\section*{Premises and conventions}

I want the diffusivity of a dilute donor $A^+$ in silicon that is uniformly doped with an acceptor $B^-$, when the two ions can bind into pairs that do not move. In the setting I have in mind, $A$ is a phosphorus tracer and $B$ is boron. Concentrations are numbers per volume. I write $C_A$ and $C_B$ for the unpaired ions, $C_p$ for the pairs, and
\begin{equation}
T_A=C_A+C_p,\qquad T_B=C_B+C_p
\label{totals}
\end{equation}
for the totals. The elementary charge is $q>0$, the electrostatic potential is $\psi$, and $u=q\psi/k_BT$. I put $u=0$ where the electron and hole concentrations are equal. All profiles depend on one coordinate $x$ and on time $t$.

My premises are these.
\begin{enumerate}
\item Both dopants are substitutional and fully ionised. The lattice has $N$ sites per volume, each with $z=4$ nearest neighbours. A pair is an $A^+$ next to a $B^-$; it is neutral, and its free energy lies $E_b$ below that of the separated ions. I take $E_b$ and $N$ as independent of temperature. Ions that are not paired interact through the mean potential $\psi$ alone. The occupation is dilute: $zT_A/N\ll1$ and $zT_B/N\ll1$.
\item Pairing is in local equilibrium at every $x$ and $t$, and a pair carries no flux.
\item An unpaired $A^+$ moves by forming mobile complexes with point defects $X^j$ of charge $jq$. These complexes are in local equilibrium with $A^+$ and $X^j$. The point defects have their thermal equilibrium concentrations, and the Fermi level is uniform. I leave the complexes and the point defects out of the mass and charge balances.
\item $T_B$ is uniform and constant during the anneal. The material is locally neutral, and the carriers obey Boltzmann statistics.
\end{enumerate}

\section*{The mass-action law}

I first derive the pairing law from premise 1. In a volume $V$, an unpaired $A^+$ has $NV$ placements, and so has an unpaired $B^-$. A pair has $zNV$ placements, because $A$ can take any site and $B$ any of its $z$ neighbours. At dilute occupation I count the placements as independent. With $M_i=C_iV$ objects of kind $i$ and $w_iV$ placements for each, the number of arrangements is
\begin{equation}
W=\prod_i\frac{(w_iV)^{M_i}}{M_i!},\qquad w_A=w_B=N,\quad w_p=zN .
\end{equation}
Stirling's formula $\ln M!\simeq M\ln M-M$ for large $M$ turns $-k_BT\ln W$ into a free energy density. Adding the binding energy gives
\begin{equation}
\frac{f}{k_BT}=\sum_i C_i\left[\ln\frac{C_i}{w_i}-1\right]-\frac{E_b}{k_BT}\,C_p+\text{terms fixed by }T_A,T_B .
\end{equation}
The electrostatic energy belongs to the fixed terms: it contributes $u(C_A-C_B)$, and \eqref{totals} gives $C_A-C_B=T_A-T_B$.

Now I vary $C_p$ at fixed totals, so that $dC_A=dC_B=-dC_p$. Since the derivative of $C[\ln(C/w)-1]$ is $\ln(C/w)$, the stationary point satisfies
\begin{equation}
\ln\frac{C_p}{zN}-\ln\frac{C_A}{N}-\ln\frac{C_B}{N}-\frac{E_b}{k_BT}=0 .
\end{equation}
The second derivative, $1/C_p+1/C_A+1/C_B$, is positive, so this is the minimum. Exponentiating,
\begin{equation}
C_p=K\,C_AC_B,\qquad K=\frac{z}{N}\,e^{E_b/k_BT}.
\label{massaction}
\end{equation}
$K$ is a volume, so $KT_B$ is a pure number. The potential has dropped out because the pair is neutral.

\section*{Pair concentration from the totals}

I insert $C_A=T_A-C_p$ and $C_B=T_B-C_p$ into \eqref{massaction} and divide by $K$:
\begin{equation}
C_p^2-S\,C_p+T_AT_B=0,\qquad S=T_A+T_B+\frac1K .
\label{quadratic}
\end{equation}
The roots are $(S\pm R)/2$ with $R=\sqrt{S^2-4T_AT_B}$. To choose between them I use $0\le C_p\le\min(T_A,T_B)$, which holds because unpaired concentrations cannot be negative. Call the left side of \eqref{quadratic} $h(C_p)$. Then
\begin{equation}
h(0)=T_AT_B>0,\qquad h(T_A)=-\frac{T_A}{K}<0,\qquad h(T_B)=-\frac{T_B}{K}<0 .
\end{equation}
So $h$ changes sign between zero and the smaller total. Because $h$ is an upward parabola that is negative at both totals, its second root lies above the larger total. The admissible root is therefore the lower one:
\begin{equation}
C_p=\frac{S-\sqrt{S^2-4T_AT_B}}{2}=\frac{2T_AT_B}{S+\sqrt{S^2-4T_AT_B}} .
\label{pairs}
\end{equation}
The second form follows by multiplying numerator and denominator by $S+R$. It contains no difference of nearly equal numbers when $T_A$ is small, so I use it for the numerical work.

\section*{How the free donor follows the total donor}

The flux will need the slope $g=\partial C_A/\partial T_A$ at fixed $T_B$. From \eqref{pairs}, with $\partial S/\partial T_A=1$ and $\partial R/\partial T_A=(S-2T_B)/R$,
\begin{equation}
g=1-\frac{\partial C_p}{\partial T_A}=\frac12\left[1+\frac{T_A-T_B+1/K}{R}\right].
\label{slope}
\end{equation}

A second route shows the structure better. Equations \eqref{totals} and \eqref{massaction} give $T_B=C_B(1+KC_A)$. Eliminating $C_B$ from $T_A=C_A+KC_AC_B$, I find
\begin{equation}
T_A=C_A+\frac{KT_BC_A}{1+KC_A},\qquad
g=\left[1+\frac{KT_B}{(1+KC_A)^2}\right]^{-1}.
\label{slope2}
\end{equation}
The free fraction from the same relation is
\begin{equation}
\frac{C_A}{T_A}=\left[1+\frac{KT_B}{1+KC_A}\right]^{-1}.
\end{equation}
For $C_A>0$ the slope exceeds the free fraction, because its denominator is smaller. As $C_A\to0$ the two coincide:
\begin{equation}
g\to\frac{C_A}{T_A}\to\frac{1}{1+KT_B}\qquad(T_A\to0).
\label{dilute}
\end{equation}

\section*{Flux through point defects}

Next I need the flux of unpaired donors, including the drift that their own concentration gradient causes. Consider the complex formed from $A^+$ and $X^j$, with charge $(1+j)q$. By premise 3 the neutral form of the point defect is uniform, and its form with charge $jq$ has a concentration proportional to $e^{-ju}$. Local equilibrium then gives the complex the concentration
\begin{equation}
C_j=\kappa_j\,C_A\,e^{-ju},
\end{equation}
where $\kappa_j$ depends on temperature. If $d_j$ is the diffusivity of the complex, the Einstein relation between mobility and diffusivity gives its flux as
\begin{equation}
J_j=-d_j\left[\frac{\partial C_j}{\partial x}+(1+j)\,C_j\frac{\partial u}{\partial x}\right].
\end{equation}
Differentiating $C_j$ produces a term $-jC_j\,\partial u/\partial x$, which cancels the part of the drift proportional to $j$. What remains is
\begin{equation}
J_j=-d_j\kappa_j e^{-ju}\left[\frac{\partial C_A}{\partial x}+C_A\frac{\partial u}{\partial x}\right].
\end{equation}
The bracket is the same for every complex. Summing over all kinds and charges of point defect,
\begin{equation}
J=-D(u)\left[\frac{\partial C_A}{\partial x}+C_A\frac{\partial u}{\partial x}\right],\qquad D(u)=\sum_j d_j\kappa_j e^{-ju}.
\label{flux}
\end{equation}
Here $D(u)$ is the diffusivity of the unpaired donor at the local Fermi level.

The gradient of $u$ follows from neutrality. With the intrinsic carrier concentration $n_i$, the carriers are $n=n_ie^{u}$ and $p=n_ie^{-u}$. Neutrality reads $p-n+C_A-C_B=0$, and hence
\begin{equation}
n-p=2n_i\sinh u=T_A-T_B .
\label{neutral}
\end{equation}
Pairing removes one positive and one negative ion together, so it leaves the net doping unchanged. Since $T_B$ is uniform, differentiating \eqref{neutral} gives
\begin{equation}
\frac{\partial u}{\partial x}=\frac{1}{2n_i\cosh u}\frac{\partial T_A}{\partial x}=\frac{1}{n+p}\frac{\partial T_A}{\partial x}.
\end{equation}
With $\partial C_A/\partial x=g\,\partial T_A/\partial x$, the flux becomes
\begin{equation}
J=-D_{\rm eff}\frac{\partial T_A}{\partial x},\qquad
D_{\rm eff}=D(u)\left[g+\frac{C_A}{n+p}\right].
\label{Deff}
\end{equation}
Pairing and unpairing do not change $T_A$, and pairs carry no flux. Conservation of donors therefore reads
\begin{equation}
\frac{\partial T_A}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial T_A}{\partial x}\right).
\label{diffusion}
\end{equation}

\section*{The dilute limit}

Let $T_A\to0$ at fixed $T_B$. The free concentration $C_A$ vanishes while $n+p$ stays finite, so the drift term in \eqref{Deff} vanishes. The potential approaches the value $u_0$ set by $2n_i\sinh u_0=-T_B$. With \eqref{dilute} and $D_0=D(u_0)$,
\begin{equation}
\boxed{\,D_{\rm eff}\to\frac{D_0}{1+KT_B}\,}
\label{result}
\end{equation}
This is the retardation by ion pairing. The reference $D_0$ belongs to an unpaired donor in the same acceptor-doped crystal, at the same Fermi level. If I compare with undoped material instead, the ratio has two factors:
\begin{equation}
\frac{D_{\rm eff}}{D(0)}=\frac{D(u_0)}{D(0)}\,\frac{1}{1+KT_B}.
\end{equation}
The first factor is the response of the charged point defects to the Fermi level, and the second is the pairing.

\section*{First correction at finite tracer concentration}

To know when I may use \eqref{result}, I expand \eqref{Deff} to first order in $T_A$. Write $b=KT_B$. Expanding \eqref{slope2} in $C_A$ gives
\begin{equation}
T_A=(1+b)C_A-bKC_A^2+\dots
\end{equation}
Inverting this series and differentiating,
\begin{equation}
C_A=\frac{T_A}{1+b}+\frac{bK\,T_A^2}{(1+b)^3}+\dots,\qquad
g=\frac{1}{1+b}\left[1+\frac{2bK\,T_A}{(1+b)^2}+\dots\right].
\end{equation}
Relative to the leading slope, the drift term contributes $T_A/(n_0+p_0)$, where $n_0$ and $p_0$ are the carrier concentrations at $T_A=0$. The donors also shift the potential by $\delta u=T_A/(n_0+p_0)$, which multiplies $D_0$ by $1-\bar\jmath\,\delta u$. Here $\bar\jmath$ is the mean of $j$ weighted with the terms of $D(u_0)$. Collecting the three contributions,
\begin{equation}
D_{\rm eff}=\frac{D_0}{1+b}\left\{1+T_A\left[\frac{2bK}{(1+b)^2}+\frac{1-\bar\jmath}{n_0+p_0}\right]+\dots\right\}.
\label{correction}
\end{equation}
The first term in the square bracket is positive: added donors use up free acceptors and weaken the retardation.

From \eqref{neutral} and $np=n_i^2$ I have $n_0+p_0=\sqrt{T_B^2+4n_i^2}>T_B$. If the charges $j$ lie between $-2$ and $2$, then $|1-\bar\jmath|\le3$. The relative first-order correction is then bounded in magnitude by
\begin{equation}
\Delta=\frac{2bK\,T_A}{(1+b)^2}+\frac{3T_A}{T_B}.
\label{bound}
\end{equation}
This bound needs no value of $n_i$.

\section*{Two consequences}

\textbf{Temperature dependence.} Let $E_D=-\partial\ln D_0/\partial(1/k_BT)$ at fixed $T_B$. From \eqref{massaction}, $\partial K/\partial(1/k_BT)=E_bK$. Differentiating the logarithm of \eqref{result} gives the apparent activation energy
\begin{equation}
E_{\rm app}=E_D+E_b\,\frac{KT_B}{1+KT_B}.
\label{activation}
\end{equation}
The added term is $E_b$ times the paired fraction of the dilute donor. Raising the temperature frees donors as well as speeding up those already free.

\textbf{Profile width.} In the dilute limit $D_{\rm eff}$ is constant, and \eqref{diffusion} is linear. For a profile that decays rapidly on both sides, I multiply by $x^2$ and integrate twice by parts:
\begin{equation}
\frac{d}{dt}\int x^2T_A\,dx=2D_{\rm eff}\int T_A\,dx .
\end{equation}
The integral on the right is the conserved dose. A profile centred at $x=0$ stays centred, because the same integration with $x$ in place of $x^2$ gives zero. Its variance therefore grows as
\begin{equation}
\sigma^2(t)=\sigma_0^2+\frac{2D_0t}{1+KT_B}.
\label{width}
\end{equation}
Pairing reduces the added variance by the factor $1/(1+KT_B)$. For $\sigma_0=0$ the width itself is reduced by the square root of that factor.

\section*{Illustration: phosphorus tracer in boron-doped silicon}

I take a model of a phosphorus tracer in heavily boron-doped silicon at 950 $^\circ$C, which is 1223.15 K. The total boron concentration is 10²⁰ cm$^{-3}$. The tracer starts as a Gaussian with a peak of 10¹⁷ cm$^{-3}$ and a standard deviation of 20 nm, and the anneal lasts 3600 s. I assume a site density $N$ of 5 × 10²² cm$^{-3}$, a binding free energy $E_b$ of 0.5 eV and an unpaired diffusivity $D_0$ of 10⁻¹⁴ cm$^2$/s at the Fermi level of the doped layer. The results below are those of this model.

Equation \eqref{massaction} gives $K$ as 9.19 × 10⁻²¹ cm$^3$, so $KT_B$ is 0.919. The retardation factor $1/(1+KT_B)$ is 0.521, and \eqref{result} yields an effective diffusivity of 5.21 × 10⁻¹⁵ cm$^2$/s.

At the initial peak, \eqref{pairs} gives a pair concentration of 4.79 × 10¹⁶ cm$^{-3}$, which is 47.9 \% of the phosphorus there. The bound \eqref{bound} on the relative first-order correction evaluates to 0.0035 at this peak, below one per cent. The dilution measure $zT_B/N$ of premise 1 is 0.0080.

By \eqref{width}, the standard deviation after the anneal is 64.4 nm. With pairing switched off and the same $D_0$, it would be 87.2 nm. Pairing adds 0.239 eV to the apparent activation energy \eqref{activation} at this temperature.

The plot below shows the dilute-limit retardation factor $1/(1+KT_B)$ against the total boron concentration at three temperatures, with $E_b$ fixed at 0.5 eV and $N$ at 5 × 10²² cm$^{-3}$. The factor stays close to one at low doping and falls as boron is added. At a given $T_B$ the retardation is weaker at higher temperature, because fewer donors are paired.

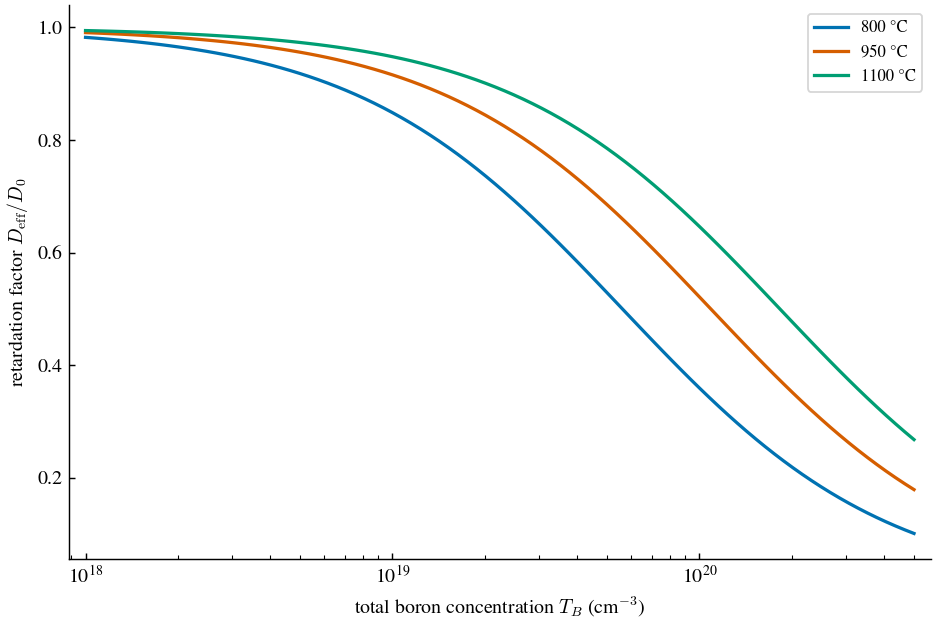

